Dear colleague,

The number of coupling constants you have to fit for a degenerate level, such as the $E_g$ level of Cu$^{2+}$ in MgO, is fixed by the characters of the level and by the square of time reversal.

\paragraph{Premises and result.}
Let a finite point group $G$ (the double group for half-integer spin) act on the level $\Gamma$ by unitary operators $D(g)$ with character $\chi(g)$. Time reversal $\Theta$ is antiunitary, $\langle\Theta x|\Theta y\rangle=\langle y|x\rangle$. I take it to map the level onto itself, to commute with each $D(g)$, and to obey $\Theta^2=\epsilon=\pm1$. It is complex conjugation times one factor $-i\sigma_y$ for each electron spin, so $\epsilon=(-1)^N$ for $N$ electrons. For orbital functions taken without their spin, $\epsilon=+1$ whatever $N$ is. The traces of $D(g)$ in the orthonormal bases $|a\rangle$ and $|\Theta a\rangle$ are both equal and complex conjugate, so $\chi$ is real.

Consider operators $V_k$, projected on the level, with
\begin{equation}\label{cond}
V_k^\dagger=V_k,\qquad \Theta V_k\Theta^{-1}=\eta V_k,\qquad DV_kD^\dagger=\sum_l V_l\,\Lambda_{lk}(g).
\end{equation}
Here $\eta=+1$ means time-even and $\eta=-1$ time-odd, and $\Lambda$ is a real orthogonal representation, irreducible over the complex numbers. The solutions of (\ref{cond}) form a real vector space, whose dimension $n$ is the number of real reduced matrix elements.

The symmetric square $[\Gamma^2]$ and the antisymmetric square $\{\Gamma^2\}$ are carried by symmetric and antisymmetric matrices under $M\to DMD^T$. If $D(g)$ has eigenvalues $z_a$, their characters are $\sum_{a\le b}z_az_b$ and $\sum_{a<b}z_az_b$, that is
\begin{equation}\label{squares}
\chi_\pm(g)=\tfrac12\left[\chi(g)^2\pm\chi(g^2)\right].
\end{equation}
The result to be proved is
\begin{equation}\label{count}
n=\frac{1}{2|G|}\sum_g\chi_\Lambda(g)\left[\chi(g)^2+\epsilon\eta\,\chi(g^2)\right].
\end{equation}
For even $N$, time-even Hermitian operators thus lie in $[\Gamma^2]$ and time-odd ones in $\{\Gamma^2\}$. For odd $N$, with spin included in the level, the assignment is reversed.

\paragraph{First route: the symmetry of a matrix.}
In an orthonormal basis $\Theta$ sends a column of components $x$ to $Ux^*$, with $U$ unitary. The condition $\Theta^2=\epsilon$ reads $UU^*=\epsilon$. This and the commutation of $\Theta$ with $D^\dagger$ give
\begin{equation}\label{U}
U^T=\epsilon U,\qquad D^\dagger U=UD^T.
\end{equation}
Time reversal of an operator reads $UV^*U^\dagger=\eta V$, and hermiticity replaces $V^*$ by $V^T$. Hence $V$ belongs to the complex space $W_\eta$ of matrices $X$ with
\begin{equation}\label{W}
UX^TU^\dagger=\eta X.
\end{equation}
For any such $X$ define $M=XU$. By (\ref{U}) and (\ref{W}),
\begin{equation}
M^T=\epsilon\,UX^T=\epsilon\eta\,M,\qquad (DXD^\dagger)U=DMD^T.
\end{equation}
Conversely, if $M^T=\epsilon\eta M$, then $X=MU^\dagger$ obeys $UX^TU^\dagger=\epsilon\eta\,UU^*MU^\dagger=\eta X$. So $W_\eta$ is equivalent to $[\Gamma^2]$ for $\epsilon\eta=+1$ and to $\{\Gamma^2\}$ for $\epsilon\eta=-1$.

By Schur's lemma, the sets $X_k$ in $W_\eta$ that obey the third condition of (\ref{cond}) form a complex space whose dimension is the multiplicity of $\Lambda$ in that square. The adjoint of (\ref{W}) shows that $W_\eta$ contains $X^\dagger$ along with $X$. Because $\Lambda$ is real, $X_k^\dagger$ is then a solution whenever $X_k$ is. Each solution therefore splits uniquely as $X_k'+iX_k''$, where $X_k'$ and $X_k''$ are Hermitian solutions, and for Hermitian matrices (\ref{W}) is the time-reversal condition. The real dimension $n$ thus equals the multiplicity, and character orthogonality with (\ref{squares}) gives (\ref{count}).

\paragraph{Second route: traces on the space of observables.}
The Hermitian operators on the level form a real vector space with scalar product $\mathrm{Tr}(XY)$. On it act the real-linear maps $R_gX=DXD^\dagger$ and $TX=\Theta X\Theta^{-1}$. They commute and $T^2=1$, so $(1+\eta T)/2$ projects on an invariant subspace, that of time parity $\eta$. Its character is
\begin{equation}\label{psi}
\psi_\eta(g)=\tfrac12\left[\mathrm{tr}\,R_g+\eta\,\mathrm{tr}(R_gT)\right],
\end{equation}
where tr is the trace over operator space and Tr that over the level.

Choose an orthonormal Hermitian basis $B_\mu$. Expanding $|w\rangle\langle z|$ in it, with complex coefficients, gives the completeness relation
\begin{equation}\label{complete}
\sum_\mu\langle x|B_\mu|y\rangle\langle z|B_\mu|w\rangle=\langle x|w\rangle\langle z|y\rangle.
\end{equation}
Evaluate $\mathrm{tr}\,R_g=\sum_\mu\mathrm{Tr}(B_\mu DB_\mu D^\dagger)$ in the basis $|Db\rangle$:
\begin{equation}
\mathrm{tr}\,R_g=\sum_{\mu,b,c}\langle Db|B_\mu|Dc\rangle\langle c|B_\mu|b\rangle
=\sum_{b,c}\langle Db|b\rangle\langle c|Dc\rangle=\chi(g)^2.
\end{equation}
For the second trace replace $D$ by the antiunitary operator $A=D\Theta$. It conjugates the coefficient $\langle c|B_\mu|b\rangle$ into $\langle b|B_\mu|c\rangle$, so (\ref{complete}) pairs the vectors differently:
\begin{equation}
\mathrm{tr}(R_gT)=\sum_{\mu,b,c}\langle Ab|B_\mu|Ac\rangle\langle b|B_\mu|c\rangle
=\sum_{b,c}\langle Ab|c\rangle\langle b|Ac\rangle.
\end{equation}
Antiunitarity gives $\langle b|Ac\rangle=\langle A^2c|Ab\rangle$, and the vectors $|Ab\rangle$ are complete. Since $A^2=\epsilon D(g^2)$ and $\chi$ is real,
\begin{equation}
\mathrm{tr}(R_gT)=\sum_c\langle A^2c|c\rangle=\epsilon\,\chi(g^2).
\end{equation}
Thus (\ref{psi}) is the character (\ref{squares}) with the sign $\epsilon\eta$. A solution of (\ref{cond}) is an invariant vector in the real tensor product of $\Lambda$ with this subspace. The group average projects on those vectors, and its trace, $|G|^{-1}\sum_g\chi_\Lambda\psi_\eta$, is (\ref{count}).

\paragraph{What each route assumes.}
Both need a level closed under $G$ and $\Theta$, commutation of $\Theta$ with $G$, one value of $\epsilon$ on the level, Hermitian operators of definite time parity, and a real $\Lambda$. Neither uses irreducibility of $\Gamma$, so two complex-conjugate representations joined by $\Theta$ are covered when taken together as one level.

The first route uses hermiticity as $V^*=V^T$ and the sign $\epsilon$ as $U^T=\epsilon U$. It needs $U$ and $D$ in one common basis, treats each $g$ separately, and calls on complete reducibility and Schur's lemma for the final count. It yields the operators themselves, as $MU^\dagger$.

The second route uses hermiticity in choosing a real space, and $\Theta^2=\epsilon$ in $T^2=1$ and in $A^2=\epsilon D(g^2)$. It needs the characters, the class of each $g^2$ and an average over the group, but no phase convention. It yields the count without the matrices. Neither route fixes the size of an allowed constant.

\paragraph{The cubic levels.}
The quartet $\Gamma_8$ has the character $2\cos(\phi/2)+2\cos(3\phi/2)$ for a rotation by $\phi$. An extra rotation by $2\pi$ changes neither $\chi(g)^2$ nor $\chi(g^2)$, so the average runs over the 24 rotations of the cube:
\begin{equation}
\begin{array}{c|rrrrr}
 & 1 & 8C_3 & 3C_2 & 6C_4 & 6C_2'\\ \hline
A_1 & 1&1&1&1&1\\
A_2 & 1&1&1&-1&-1\\
E & 2&-1&2&0&0\\
T_1 & 3&0&-1&1&-1\\
T_2 & 3&0&-1&-1&1\\
\Gamma_8 & 4&-1&0&0&0\\ \hline
\chi_E(g^2) & 2&-1&2&2&2\\
\chi_{\Gamma_8}(g^2) & 4&1&-4&0&-4
\end{array}
\end{equation}
Equation (\ref{count}) then gives
\begin{equation}
\begin{array}{lll}
 & \mbox{time-even} & \mbox{time-odd}\\
\epsilon=+1: & [E^2]=A_1+E & \{E^2\}=A_2\\
\epsilon=-1: & \{\Gamma_8^2\}=A_1+E+T_2 & [\Gamma_8^2]=A_2+2T_1+T_2.
\end{array}
\end{equation}
In $O_h$, for a level of definite parity, the bracket in (\ref{count}) is unchanged by inversion, so odd $\Lambda$ have $n=0$ and each label above acquires the subscript $g$.

\paragraph{Your centre.}
I treat Cu$^{2+}$ ($d^9$) on an octahedral site of rock-salt MgO as one $d$ hole in the orbitals $u\propto3z^2-r^2$ and $v\propto\sqrt3(x^2-y^2)$. An even displacement of the six oxygen neighbours is fixed by one vector for each axis, that is by a second-rank tensor. Removing the rotation leaves a symmetric strain $e_{ij}$, which spans $A_{1g}+E_g+T_{2g}$. Its $E_g$ components are $e_u=e_{zz}-(e_{xx}+e_{yy})/2$ and $e_v=\sqrt3(e_{xx}-e_{yy})/2$. In zero magnetic field the operators that couple to these displacements are Hermitian and time-even.

For the orbital doublet, $[E^2]$ leaves one Jahn--Teller active mode, $E_g$, with one real constant; $A_{1g}$ shifts the level without splitting it. Multiplying $\chi_E$ by the spin character $2\cos(\phi/2)$ gives $\Gamma_8$, and $\{\Gamma_8^2\}$ admits the $T_{2g}$ mode as well, again with one constant. The second $T_2$ in $\Gamma_8\otimes\Gamma_8$ is time-odd and cannot couple to a displacement. A magnetic field, time-odd and of type $T_{1g}$, has two constants.

Let Pauli matrices $\tau_i$ act on $(u,v)$ and $\sigma_i$ on the spin. The pair $(-\tau_z,\tau_x)$ is the time-even $E_g$, and $\tau_y$ is the time-odd $A_{2g}$. The products $\tau_y\sigma_i$ are therefore time-even and of type $A_{2g}\otimes T_{1g}=T_{2g}$. Apart from the shift, the linear coupling is
\begin{equation}
H=V_E(-e_u\tau_z+e_v\tau_x)+V_T\,\tau_y(e_{yz}\sigma_x+e_{zx}\sigma_y+e_{xy}\sigma_z).
\end{equation}
The five matrices anticommute and square to one, so the quartet splits into two Kramers doublets separated by
\begin{equation}\label{split}
\delta=2\sqrt{V_E^2(e_u^2+e_v^2)+V_T^2(e_{yz}^2+e_{zx}^2+e_{xy}^2)}.
\end{equation}

A spin-independent potential gives $V_T=0$ in the pure product states. To obtain $V_T$, take a model with three assumed parameters: the $T_{2g}$ hole orbitals lie higher by $\Delta$, the spin--orbit term is $\lambda\,\mathbf L\cdot\mathbf S$ (with $\hbar=1$), and the shear coupling is $w\,e_{xy}O$ plus cyclic terms, where $O=L_xL_y+L_yL_x$. With $\zeta$ the $xy$ orbital, $O|u\rangle=2\sqrt3|\zeta\rangle$, $O|v\rangle=0$, $L_z|u\rangle=0$ and $L_z|v\rangle=2i|\zeta\rangle$, while $L_x$ and $L_y$ do not connect $\zeta$ to $u$ or $v$. The cross term of second-order perturbation theory is then
\begin{equation}
-\frac{\lambda w\,e_{xy}}{\Delta}\,S_z\left(L_z|\zeta\rangle\langle\zeta|O+\mathrm{h.c.}\right)
=2\sqrt3\,\frac{\lambda w}{\Delta}\,e_{xy}\,\tau_y\sigma_z,
\end{equation}
so $V_T=2\sqrt3\,\lambda w/\Delta$ to first order in $\lambda/\Delta$.

You can separate the two constants with a uniaxial compression $p$. I assume that the neighbours are clamped at the bulk strain given by Hooke's law. Compression along $[001]$ gives $e_u=-p/(C_{11}-C_{12})$ with no $e_v$ or shear. Along $[111]$ it gives three shears equal to $-p/(6C_{44})$ and $e_u=e_v=0$. Hence
\begin{equation}
\delta_{001}=\frac{2|V_E|\,p}{C_{11}-C_{12}},\qquad \delta_{111}=\frac{|V_T|\,p}{\sqrt3\,C_{44}}.
\end{equation}
For MgO the values compiled by Råsander (2015) are $C_{11}=306$ GPa, $C_{12}=95$ GPa and $C_{44}=157$ GPa. With the assumed values $V_E=2$ eV, $w=1$ eV, $\lambda=-0.1$ eV and $\Delta=1.2$ eV, the model has $V_T=-0.29$ eV. At $p=100$ MPa its splittings are $\delta_{001}=1.9$ meV and $\delta_{111}=0.11$ meV.

Along $[110]$ the nonzero components in (\ref{split}) are $e_u=p/[2(C_{11}-C_{12})]$ and $e_{xy}=-p/(4C_{44})$. Because the count allows two constants, your third splitting at the same $p$ is fixed by the other two, to first order in $p$ and whatever the values of $V_E$ and $V_T$:
\begin{equation}
\delta_{110}^2=\tfrac14\left(\delta_{001}^2+3\,\delta_{111}^2\right).
\end{equation}

Equation (\ref{split}) with Hooke's law fixes the splitting for every other direction of compression as well. The figure shows $\delta$ at $p=100$ MPa, with the model values $V_E=2$ eV and $V_T=-0.29$ eV, as the axis of compression turns by an angle $\beta$ from $[001]$ through $[111]$ to $[110]$, together with the splitting that each coupling would give alone. The two add in quadrature, and with these values the $E_g$ term dominates except close to $[111]$, where it vanishes and the remaining splitting measures $|V_T|$.

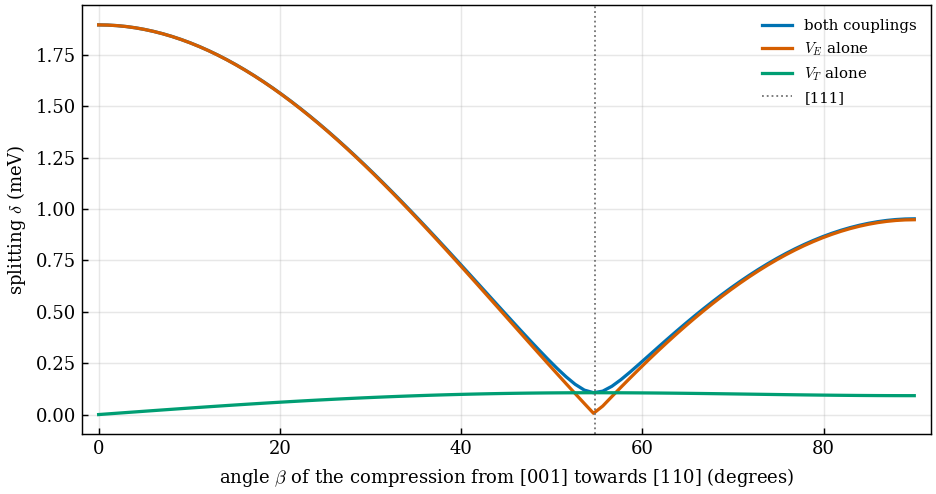

